# Ion pairs, triple ions and the conductance minimum: limits and scaling

## 1. The model and its conventions

A salt AB of total concentration $c$ is dissolved in a solvent of low permittivity. The model electrolyte is of the type of tetrabutylammonium bromide in a dioxane–water mixture. Two kinds of equilibrium are kept:

$$K=\frac{[\mathrm A^+][\mathrm B^-]}{[\mathrm{AB}]},\qquad k_3=\frac{[\mathrm A^+][\mathrm{AB}]}{[\mathrm A_2\mathrm B^+]}=\frac{[\mathrm B^-][\mathrm{AB}]}{[\mathrm{AB}_2^-]} .$$

Both are dissociation constants, so a small value means strong binding. The premises are:

- activity coefficients equal one;
- mobilities do not depend on $c$;
- both triple ions share the same $k_3$;
- larger aggregates are left out.

Let $x=[\mathrm A^+]=[\mathrm B^-]$, $p=[\mathrm{AB}]$ and $t=[\mathrm A_2\mathrm B^+]=[\mathrm{AB}_2^-]$. Then $p=x^2/K$ and $t=xp/k_3$.

**Predict:** how many times does $t$ enter the balance of A?

Three times: $\mathrm A_2\mathrm B^+$ holds two A and $\mathrm{AB}_2^-$ holds one. Hence

$$c=x+p+3t,\qquad \Lambda=\frac{x\Lambda_0+t\Lambda_3}{c}.$$

Here $\Lambda$ is the molar conductivity per mole of dissolved salt, $\Lambda_0$ is the sum of the molar conductivities of the two free ions, and $\Lambda_3$ is the same sum for the two triple ions.

## 2. Dimensional analysis

The six quantities $\Lambda,\Lambda_0,\Lambda_3,c,K,k_3$ carry two independent dimensions, molar conductivity and concentration.

**Predict:** how many dimensionless groups remain?

Four remain:

$$y=\frac{\Lambda}{\Lambda_0},\qquad s=\frac cK,\qquad \varepsilon=\frac K{k_3},\qquad r=\frac{\Lambda_3}{\Lambda_0}.$$

With $u=x/K$, the equilibria give $p/K=u^2$ and $t/K=\varepsilon u^3$, so

$$s=u+u^2+3\varepsilon u^3,\qquad y=\frac{1+r\varepsilon u^2}{1+u+3\varepsilon u^2}. \tag{1}$$

Since $s$ rises steadily with $u$, each concentration belongs to one value of $u$.

## 3. Weak triple-ion binding: the Ostwald law

Let $k_3\to\infty$ at fixed $c$ and $K$. Then $t=0$, and $y$ equals the degree of dissociation $\alpha=x/c$. The pair equilibrium becomes $K(1-\alpha)=c\alpha^2$. Dividing by $K\alpha\Lambda_0$ gives

$$\frac1\Lambda=\frac1{\Lambda_0}+\frac{c\Lambda}{K\Lambda_0^2},\qquad \alpha=\frac{2}{1+\sqrt{1+4s}} .$$

Expanding the root at both ends gives

$$\alpha=1-s+2s^2-\dots\quad(s\ll1),\qquad \alpha=\frac1{\sqrt s}-\frac1{2s}+\dots\quad(s\gg1).$$

The leading forms $1$ and $s^{-1/2}$ meet at $c=K$. Half dissociation, $\alpha=1/2$, lies at $c/K=2$.

**Predict:** does a trace of triple ions raise or lower $\Lambda$?

Write $\xi=x/c$ and $z=c/k_3$. The balance reads $1=\xi+s\xi^2+3sz\xi^3$, and $y=\xi+rsz\xi^3$. To first order in $z$, the free-ion fraction changes by $-3zs\alpha^3/(1+2s\alpha)$. Using $s\alpha^2=1-\alpha$,

$$y=\alpha+z\,\alpha(1-\alpha)\left[r-\frac{3\alpha}{2-\alpha}\right]+O(z^2).$$

The bracket changes sign at $\alpha=2r/(3+r)$. Above this degree of dissociation the loss of free ions outweighs the new carriers, and $\Lambda$ falls. Below it, $\Lambda$ rises.

## 4. Strong pairing: the Fuoss–Kraus form

Now let $K\to0$ at fixed $c$ and $k_3$. Nearly all the salt is paired, so $p\approx c$.

**Predict:** how do $x$ and $t$ scale with $c$?

They follow $x\approx\sqrt{Kc}$ and $t\approx\sqrt{Kc}\,c/k_3$. Therefore

$$\Lambda\approx\Lambda_0\sqrt{\frac Kc}+\Lambda_3\frac{\sqrt{Kc}}{k_3}. \tag{2}$$

For the correction, set $q=\sqrt{K/c}$ and $x=w\sqrt{Kc}$. The balance and the conductance are then

$$1=w^2+qw+3zqw^3,\qquad y=q\,(w+rzw^3).$$

To first order $w=1-q(1+3z)/2$, which gives

$$y=q(1+rz)-\frac{q^2}{2}(1+3z)(1+3rz)+O(q^3). \tag{3}$$

The small quantity behind (2) is thus $q(1+3z)$, which is the leading estimate of the salt fraction outside the pairs.

The opposite end, $K\to\infty$ at fixed $c$ and $k_3$, has $x\approx c$. One iteration of the mass balance gives

$$y=1-\frac cK\left[1+(3-r)\frac c{k_3}\right]+O(K^{-2}).$$

## 5. The minimum

**Predict:** the first term of (2) falls as $c^{-1/2}$ and the second rises as $c^{1/2}$. What is their ratio at the minimum?

Setting the derivative to zero makes the two terms equal:

$$c_m=k_3\frac{\Lambda_0}{\Lambda_3},\qquad \Lambda_m=2\sqrt{\frac{K\Lambda_0\Lambda_3}{k_3}} .$$

The position does not contain $K$, while the depth scales as $K^{1/2}$. With $\zeta=c/c_m$, all curves of form (2) collapse onto

$$\frac{\Lambda}{\Lambda_m}=\frac12\left(\sqrt\zeta+\frac1{\sqrt\zeta}\right),$$

which is symmetric in $\ln\zeta$. A tenfold change of concentration either way from the minimum multiplies $\Lambda$ by 1.74.

**Predict:** does the minimum survive if pairing is not nearly complete?

Differentiate $y$ in (1). The sign of $dy/du$ is that of

$$r\varepsilon u^2-2(3-r)\varepsilon u-1 .$$

This is negative at $u=0$ and has one positive root,

$$u_*=\frac{(3-r)\varepsilon+\sqrt{(3-r)^2\varepsilon^2+r\varepsilon}}{r\varepsilon}. \tag{4}$$

So the model has one minimum for all positive $r$ and $\varepsilon$. Expanding (4) for small $\varepsilon$ at fixed $r$ and inserting it in (1) gives

$$c_*=\frac{k_3}{r}\left[1+\sqrt{r\varepsilon}\left(\frac9r-1\right)+\dots\right],$$

$$\Lambda_*=\Lambda_m\left[1-\sqrt{r\varepsilon}\left(1+\frac3r\right)+\dots\right].$$

### Extreme mobilities of the triple ions

At fixed $\varepsilon$, equation (4) also gives the two ends in $r$:

$$\frac{c_*}{K}=3\varepsilon\left(\frac6r\right)^3\left[1+r\left(\frac5{36\varepsilon}-1\right)+\dots\right]\quad(r\to0),$$

$$c_*=\frac{k_3}{2r}\left[1+\frac{1+12\varepsilon}{4r\varepsilon}+\dots\right]\quad(r\to\infty).$$

Slow triple ions push the minimum to high concentration as $r^{-3}$. For small $\varepsilon$, this law meets $c_*=k_3/r$ at $r=18\sqrt2\,\varepsilon$. At the fast end the power $r^{-1}$ stays and the prefactor halves. Changing $\Lambda_0$ at fixed $\Lambda_3$ runs through the same limits in reverse, because $c_*/K$ depends on the mobilities through $r$.

## 6. Strong triple-ion binding and high concentration

**Predict:** where does the rise of $\Lambda$ end in equation (1)?

As $u\to\infty$, $y\to r/3$: three formula units supply one pair of triple ions. The leading correction depends on how the limit is taken. For $c\to\infty$ at fixed constants, $u$ grows and

$$y=\frac r3\left[1-\left(\frac{K}{9\varepsilon^2c}\right)^{1/3}+\dots\right].$$

For $k_3\to0$ at fixed $c$ and $K$, $u$ shrinks while $\varepsilon u^2$ grows, and

$$y=\frac r3\left[1+\left(\frac3r-1\right)\left(\frac{Kk_3}{3c^2}\right)^{1/3}+\dots\right].$$

## 7. The map of crossovers

Equating neighbouring leading forms places the boundaries. The four ranges are separate when $1\ll1/(r\varepsilon)\ll1/(9\varepsilon^2)$.

| Range of $c$ | Leading $\Lambda/\Lambda_0$ | Factor with leading corrections |
|---|---|---|
| $c\ll K$ | $1$ | $1-s$ |
| $K\ll c\ll k_3/r$ | $s^{-1/2}$ | $1-\tfrac12s^{-1/2}+r\varepsilon s$ |
| $k_3/r\ll c\ll K/(9\varepsilon^2)$ | $r\varepsilon s^{1/2}$ | $1+1/(r\varepsilon s)-\tfrac92\varepsilon s^{1/2}$ |
| $c\gg K/(9\varepsilon^2)$ | $r/3$ | $1-(9\varepsilon^2s)^{-1/3}$ |

The two middle rows follow from (3) at fixed $r$.

## 8. Numbers for the model electrolyte

The following parameters are assumed: $K=$ 10⁻⁷ mol m⁻³, $k_3=$ 0.1 mol m⁻³, $\Lambda_0=$ 60 S cm² mol⁻¹ and $\Lambda_3=$ 20 S cm² mol⁻¹. They give $\varepsilon=$ 1.00 × 10⁻⁶ and $r=$ 0.333.

**Predict:** which boundary lies closest to the minimum on a logarithmic scale, the one at $K$ or the one at $K/(9\varepsilon^2)$?

| Quantity | Value |
|---|---|
| Onset of pairing, $c=K$ | 10⁻⁷ mol m⁻³ |
| Sign change of the first triple-ion effect | 2.00 × 10⁻⁶ mol m⁻³ |
| Minimum from (2), $c_m$ | 0.300 mol m⁻³ |
| Minimum from (4), $c_*$ | 0.3045 mol m⁻³ |
| $\Lambda_m$ from (2) | 0.06928 S cm² mol⁻¹ |
| $\Lambda_*$ from (4) | 0.06888 S cm² mol⁻¹ |
| Formal saturation, $K/(9\varepsilon^2)$ | 1.11 × 10⁴ mol m⁻³ |

The upper boundary is closer. At $c_m$ the estimated fraction outside the pairs is 0.00577, so the premise of (2) is met for these parameters.

Around the minimum the full model (1) and the form (2) run together, while the Ostwald law keeps falling. The curves show $\Lambda$ against $c$ at fixed $K=$ 10⁻⁷ mol m⁻³, $k_3=$ 0.1 mol m⁻³, $\Lambda_0=$ 60 S cm² mol⁻¹ and $\Lambda_3=$ 20 S cm² mol⁻¹. At the dilute end the full model joins the Ostwald law instead, and at the concentrated end it bends below (2) towards its formal plateau.

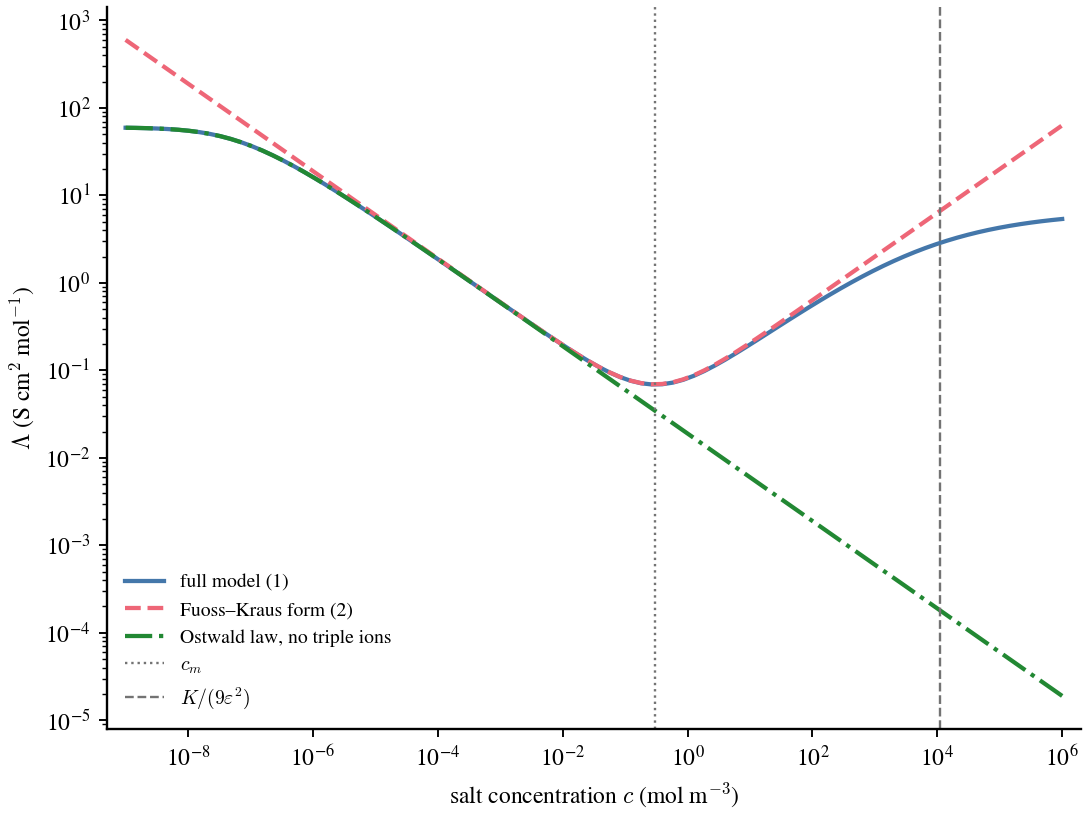

The saturation value needs a check against the dilute premise. Assume a contact distance $d=$ 0.6 nm between the ion centres of a pair. At saturation the volume per formula unit would be 0.149 nm³, less than $d^3=$ 0.216 nm³. The plateau therefore belongs to the equations and lies outside the dilute solution they describe.

## 9. Scaling with permittivity

Take point charges at contact distance $d$ in a continuum of relative permittivity $\epsilon_r$, with

$$b=\frac{e^2}{4\pi\epsilon_0\epsilon_r k_BT d}.$$

A pair has energy $-b$ in units of $k_BT$. A straight triple ion has two attractions and one repulsion at distance $2d$, in total $-2b+b/2=-3b/2$.

**Predict:** which exponent governs $k_3$?

Removing one outer ion costs $b/2$. With prefactors independent of $\epsilon_r$,

$$K\propto e^{-b},\qquad k_3\propto e^{-b/2}.$$

At fixed $\Lambda_0$ and $\Lambda_3$ it follows that

$$c_m\propto e^{-b/2},\qquad \Lambda_m\propto e^{-b/4}.$$

At 298.15 K, lowering an assumed permittivity from 4 to 3.5 raises $b$ by 3.34. The concentration of the minimum is multiplied by 0.189 and its conductivity by 0.434. The ratio $\varepsilon$ scales as $e^{-b/2}$, so a lower permittivity also shrinks the corrections to $c_m$ and $\Lambda_m$, which scale as $\sqrt\varepsilon$.